\section*{Bistable wall conditioning in an oxygen discharge}

\subsection*{Premises and conventions}

A chamber of volume $V$ and wall area $S$ holds oxygen atoms of uniform number density $n$. A fraction $y$ of the wall is coated with silica and the fraction $1-y$ is bare metal, with $0\le y\le 1$. The derivation rests on four premises.

\begin{enumerate}
\item The discharge produces O atoms at a constant rate $G>0$ per unit volume. They are lost at the wall alone.
\item The atoms strike every part of the wall with the flux $n\bar v/4$ of a Maxwellian gas, where $\bar v=\sqrt{8k_{\mathrm B}T/(\pi M)}$, $T$ is the gas temperature and $M$ the atomic mass. A fraction $\gamma_b$ of the impacts on bare metal removes the atom from the gas, and a fraction $\gamma_p$ of those on silica. Both fractions are positive constants.
\item Silica grows on bare metal from a silicon precursor of fixed density. The coated fraction grows at the rate $a_m n^m(1-y)$, where the order $m$ is either 1 or 2 and $a_m>0$ is constant. The atoms built into the coating are left out of the balance for $n$.
\item The coating is removed at the rate $by$, with a constant $b>0$.
\end{enumerate}

A steady state is called stable if both eigenvalues of the linearised rate equations have negative real parts. The wall is called bistable if two stable steady states exist at the same value of $G$.

\subsection*{Rate equations}

The number of atoms lost per unit time is the flux times the area times the loss fraction, summed over both kinds of surface:
\begin{equation}
\frac{n\bar v}{4}\left[\gamma_b S(1-y)+\gamma_p S y\right].
\end{equation}
Division by $V$ gives a loss rate per unit volume $K(y)\,n$, with
\begin{equation}
K(y)=k_b(1-y)+k_p y,\qquad
k_b=\frac{\gamma_b\bar v S}{4V},\qquad
k_p=\frac{\gamma_p\bar v S}{4V}.
\label{eq:K}
\end{equation}
The two balances are therefore
\begin{equation}
\frac{dn}{dt}=G-K(y)\,n,\qquad
\frac{dy}{dt}=a_m n^m(1-y)-b\,y .
\label{eq:rates}
\end{equation}
In a steady state the first balance gives
\begin{equation}
n=\frac{G}{k_b(1-y)+k_p y}.
\label{eq:n}
\end{equation}
If $k_b>k_p$, a larger coated fraction raises $n$, and a larger $n$ speeds up the growth of the coating. This is the feedback whose strength has to be determined.

\subsection*{Dimensionless form}

Define the loss contrast $r$, its excess $\sigma$ over unity, a reference density $n_m$, and the scaled density and production rate:
\begin{equation}
r=\frac{k_b}{k_p}=\frac{\gamma_b}{\gamma_p},\quad
\sigma=r-1,\quad
n_m=\left(\frac{b}{a_m}\right)^{1/m},\quad
\nu=\frac{n}{n_m},\quad
g=\frac{G}{k_p n_m}.
\end{equation}
Since $r>0$, one has $\sigma>-1$. The scaled loss frequency is
\begin{equation}
d(y)=\frac{K(y)}{k_p}=r(1-y)+y=1+\sigma(1-y).
\label{eq:d}
\end{equation}
It is a weighted mean of $r$ and 1 and hence positive. With $a_m n^m=b\,\nu^m$, equations (\ref{eq:rates}) become
\begin{equation}
\frac{d\nu}{dt}=k_p\left[g-d(y)\,\nu\right],\qquad
\frac{dy}{dt}=b\left[\nu^m(1-y)-y\right].
\label{eq:scaled}
\end{equation}

In a steady state $\nu=g/d(y)>0$ and
\begin{equation}
\nu^m(1-y)=y .
\label{eq:cover}
\end{equation}
The value $y=0$ would require $\nu=0$, and $y=1$ would require $0=1$. Every steady state thus has $0<y<1$. At $\nu=1$ equation (\ref{eq:cover}) gives $y=1/2$, so $n_m$ is the density that keeps half of the wall coated.

Insertion of $\nu=g/d$ into (\ref{eq:cover}) leaves one equation for $y$:
\begin{equation}
g^m=F_m(y),\qquad F_m(y)=\frac{y\,d(y)^m}{1-y}.
\label{eq:F}
\end{equation}
The function $F_m$ is continuous on $0<y<1$. It tends to 0 as $y\to0$, where $d\to r$, and grows without bound as $y\to1$, where $d\to1$. At least one steady state therefore exists for every $g>0$. Several can exist at one $g$ if and only if $F_m$ takes some value more than once.

\subsection*{Slope of $F_m$ and stability}

Because $d'(y)=-\sigma$, the logarithmic derivative of $F_m$ is
\begin{equation}
\frac{F_m'}{F_m}=\frac1y+\frac1{1-y}-\frac{m\sigma}{d}
=\frac{Q_m(y)}{y(1-y)\,d(y)},
\label{eq:slope}
\end{equation}
with
\begin{equation}
Q_m(y)=d(y)-m\sigma\,y(1-y).
\label{eq:Q}
\end{equation}
The factors $F_m$, $y$, $1-y$ and $d$ are positive, so $F_m'$ has the sign of $Q_m$.

The same function decides stability. Differentiation of the right-hand sides of (\ref{eq:scaled}) with respect to $\nu$ and $y$ gives the Jacobian matrix
\begin{equation}
J=\begin{pmatrix}
-k_p d & k_p\sigma\nu\\
m b\,\nu^{m-1}(1-y) & -b(1+\nu^m)
\end{pmatrix}.
\label{eq:J}
\end{equation}
Its trace is negative. Its determinant is
\begin{equation}
\det J=k_p b\left[d\,(1+\nu^m)-m\sigma\,\nu^m(1-y)\right].
\end{equation}
In a steady state (\ref{eq:cover}) gives $\nu^m(1-y)=y$ and $1+\nu^m=1/(1-y)$, so that
\begin{equation}
\det J=k_p b\left[\frac{d}{1-y}-m\sigma y\right]
=\frac{k_p b\,Q_m(y)}{1-y}.
\label{eq:det}
\end{equation}

The trace is the sum of the two eigenvalues and the determinant is their product. If $Q_m>0$, the product is positive and the sum negative: real eigenvalues are then both negative, and a complex pair has half the trace as its real part. The state is stable. If $Q_m<0$, the eigenvalues are real with opposite signs, and the state is unstable. If $Q_m=0$, one eigenvalue vanishes and the state is not stable in the sense defined above. A steady state is thus stable exactly where $F_m$ has a positive slope.

The criterion stays the same if $n$ is taken to follow $y$ at once through (\ref{eq:n}). Then
\begin{equation}
\frac{dy}{dt}=\frac{b(1-y)}{d(y)^m}\left[g^m-F_m(y)\right],
\label{eq:reduced}
\end{equation}
and the derivative of the right-hand side at a steady state is $-b(1-y)F_m'/d^m$, which is negative where $F_m'>0$.

\subsection*{Linear growth: one state at any contrast}

For $m=1$, equations (\ref{eq:d}) and (\ref{eq:Q}) give
\begin{equation}
Q_1(y)=1+\sigma(1-y)-\sigma y(1-y)=1+\sigma(1-y)^2 .
\end{equation}
With $\sigma>-1$ and $0<(1-y)^2<1$ this is positive throughout $0<y<1$. Hence $F_1$ increases strictly, and the equation $g=F_1(y)$ has one solution, which is stable. Growth linear in $n$ gives a unique wall state for every loss contrast and every production rate.

\subsection*{Quadratic growth: the ninefold threshold}

For $m=2$,
\begin{equation}
Q_2(y)=1+\sigma(1-y)-2\sigma y(1-y)=1+\sigma(1-y)(1-2y).
\end{equation}
Completing the square in $(1-y)(1-2y)=1-3y+2y^2$ yields
\begin{equation}
Q_2(y)=1-\frac{\sigma}{8}+2\sigma\left(y-\frac34\right)^2 .
\label{eq:Q2}
\end{equation}
Four cases cover all contrasts.

\begin{itemize}
\item $-1<\sigma\le0$. On $0<y<1$ the product $(1-y)(1-2y)$ is less than 1, so $Q_2>1+\sigma>0$ for $\sigma<0$, and $Q_2=1$ for $\sigma=0$.
\item $0<\sigma<8$. The least value of $Q_2$ is $1-\sigma/8$, reached at $y=3/4$, and it is positive.
\item $\sigma=8$. $Q_2$ vanishes at $y=3/4$ and is positive elsewhere, so $F_2$ still increases strictly.
\item $\sigma>8$. $Q_2$ is negative on an interval around $y=3/4$.
\end{itemize}

In the first three cases, which together mean $r\le9$, the equation $g^2=F_2(y)$ has one solution and bistability is excluded. In the fourth case $Q_2$ vanishes at
\begin{equation}
y_\pm=\frac{3\pm q}{4},\qquad q=\sqrt{1-\frac{8}{\sigma}},\qquad 0<q<1,
\label{eq:ypm}
\end{equation}
so that $1/2<y_-<3/4<y_+<1$. The function $F_2$ rises from 0 to a maximum at $y_-$, falls to a minimum at $y_+$, and then rises without bound. Each $g$ with
\begin{equation}
F_2(y_+)<g^2<F_2(y_-)
\label{eq:window}
\end{equation}
gives three steady states, one on each monotonic section. The outer two lie where $F_2'>0$ and are stable, and the middle one is unstable. Outside this window, and at its edges, there is at most one stable state. The condition for bistability at some production rate is therefore
\begin{equation}
\boxed{\;\frac{k_b}{k_p}=\frac{\gamma_b}{\gamma_p}>9\;}
\label{eq:nine}
\end{equation}
It is necessary, and it becomes sufficient once $G$ is chosen inside the window.

Only the curve for $r=$ 25 rises, falls and rises again, so that the horizontal line at $g=$ 11 meets it three times. Plotted is the scaled production rate $g=\sqrt{F_2(y)}$ that sustains a coated fraction $y$ in a steady state, for quadratic growth and three fixed loss contrasts $r$. At the threshold $r=9$ the curve merely levels off at $y=3/4$, and at $r=4$ it rises throughout, so the line meets each of these curves once.

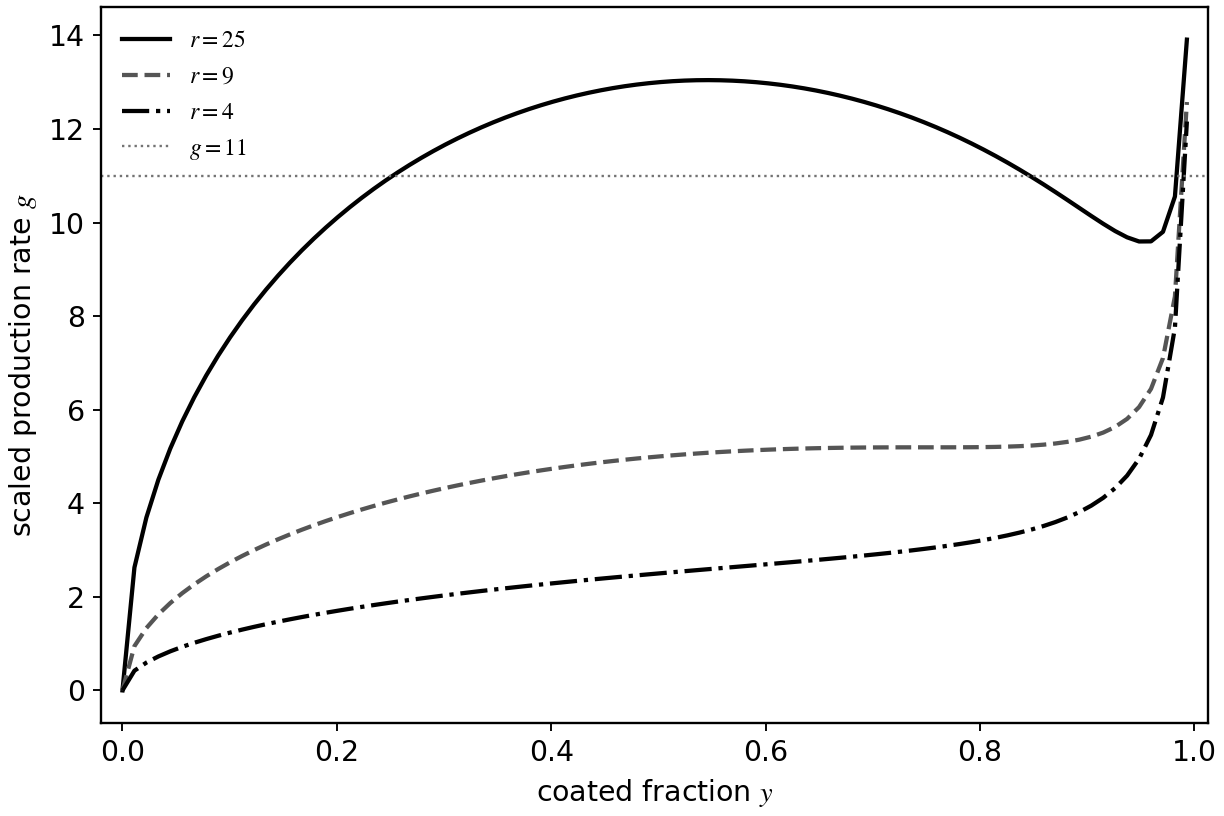

\subsection*{The window of production rates}

The edges of the window follow in closed form. From (\ref{eq:ypm}), $\sigma=8/(1-q^2)$ and $1-y_\pm=(1\mp q)/4$. Hence
\begin{equation}
d(y_\pm)=1+\frac{8}{(1-q)(1+q)}\,\frac{1\mp q}{4}
=1+\frac{2}{1\pm q}=\frac{3\pm q}{1\pm q},
\end{equation}
and (\ref{eq:F}) gives
\begin{equation}
F_2(y_\pm)=\frac{(3\pm q)^3}{(1\mp q)(1\pm q)^2}.
\label{eq:edges}
\end{equation}
Since $G=k_p n_2\,g$, the lower and upper edges are
\begin{equation}
G_\downarrow=k_p n_2\sqrt{F_2(y_+)},\qquad
G_\uparrow=k_p n_2\sqrt{F_2(y_-)},
\label{eq:G}
\end{equation}
and their ratio depends on the loss contrast alone:
\begin{equation}
\frac{G_\uparrow}{G_\downarrow}=
\left(\frac{3-q}{3+q}\right)^{3/2}\left(\frac{1+q}{1-q}\right)^{1/2}.
\label{eq:ratio}
\end{equation}
As $r\to9$ from above, $q\to0$. Both edges then merge at $g^2=27$ and $y=3/4$, and the ratio tends to 1.

Equation (\ref{eq:reduced}) shows how the wall selects its state when $n$ follows $y$ at once. Let $y_1<y_2<y_3$ be the three solutions inside the window. The coated fraction grows where $F_2(y)<g^2$, that is for $y<y_1$ and for $y_2<y<y_3$, and it shrinks elsewhere between the steady states and above $y_3$. A wall that starts as bare metal ends at $y_1$, and a wall that starts fully coated ends at $y_3$. If $G$ is raised past $G_\uparrow$, the two lower solutions vanish and the wall moves to the highly coated state. If $G$ is then lowered, the wall stays in that branch until $G$ passes $G_\downarrow$, provided that $G$ changes slowly enough for $y$ to remain at the stable solution.

\subsection*{Numerical illustration: O atoms between metal and silica}

Consider a model chamber with $V/S=$ 5 cm and O atoms of mass 16 amu at 500 K. The loss fractions are assumed to be $\gamma_b=$ 0.1 on the metal and $\gamma_p=$ 0.004 on the silica. The growth is quadratic, with an assumed coefficient $a_2=$ 10⁻²⁶ cm$^6$\,s$^{-1}$ and an assumed removal rate $b=$ 0.01 s$^{-1}$. The production rate is set to $G=$ 1.8 × 10¹⁴ cm$^{-3}$\,s$^{-1}$. The results below belong to this model.

The mean speed is $\bar v=$ 813 m\,s$^{-1}$, and (\ref{eq:K}) gives $k_b=$ 407 s$^{-1}$ and $k_p=$ 16.3 s$^{-1}$. The contrast $r=$ 25 exceeds 9, so a bistable window exists. With $q=$ 0.816 its edges lie at the coated fractions $y_-=$ 0.546 and $y_+=$ 0.954. The reference density is $n_2=$ 1.00 × 10¹² cm$^{-3}$, and (\ref{eq:G}) yields
\begin{itemize}
\item $G_\downarrow=$ 1.56 × 10¹⁴ cm$^{-3}$\,s$^{-1}$,
\item $G_\uparrow=$ 2.12 × 10¹⁴ cm$^{-3}$\,s$^{-1}$,
\end{itemize}
with a ratio $G_\uparrow/G_\downarrow=$ 1.36. The chosen $G$ lies between the edges.

The three solutions of $g^2=F_2(y)$ are listed below. The density follows from (\ref{eq:cover}) as $n=n_2\sqrt{y/(1-y)}$, and $\lambda$ is the larger eigenvalue of the Jacobian matrix (\ref{eq:J}), which equals $\left[\mathrm{tr}\,J+\sqrt{(\mathrm{tr}\,J)^2-4\det J}\,\right]/2$.

\begin{center}
\begin{tabular}{lccc}
\hline
State & $y$ & $n$ (cm$^{-3}$) & $\lambda$ (s$^{-1}$)\\
\hline
mostly metal, stable & 0.256 & 5.87 × 10¹¹ & −0.00692\\
intermediate, unstable & 0.842 & 2.31 × 10¹² & 0.0210\\
mostly silica, stable & 0.985 & 8.17 × 10¹² & −0.323\\
\hline
\end{tabular}
\end{center}

At one and the same production rate the O density in the mostly coated chamber is 13.9 times that in the mostly metallic one. If the growth were linear in $n$ with the same reference density, $n_1=n_2$, the same $G$ would give the single coated fraction $y=$ 0.430.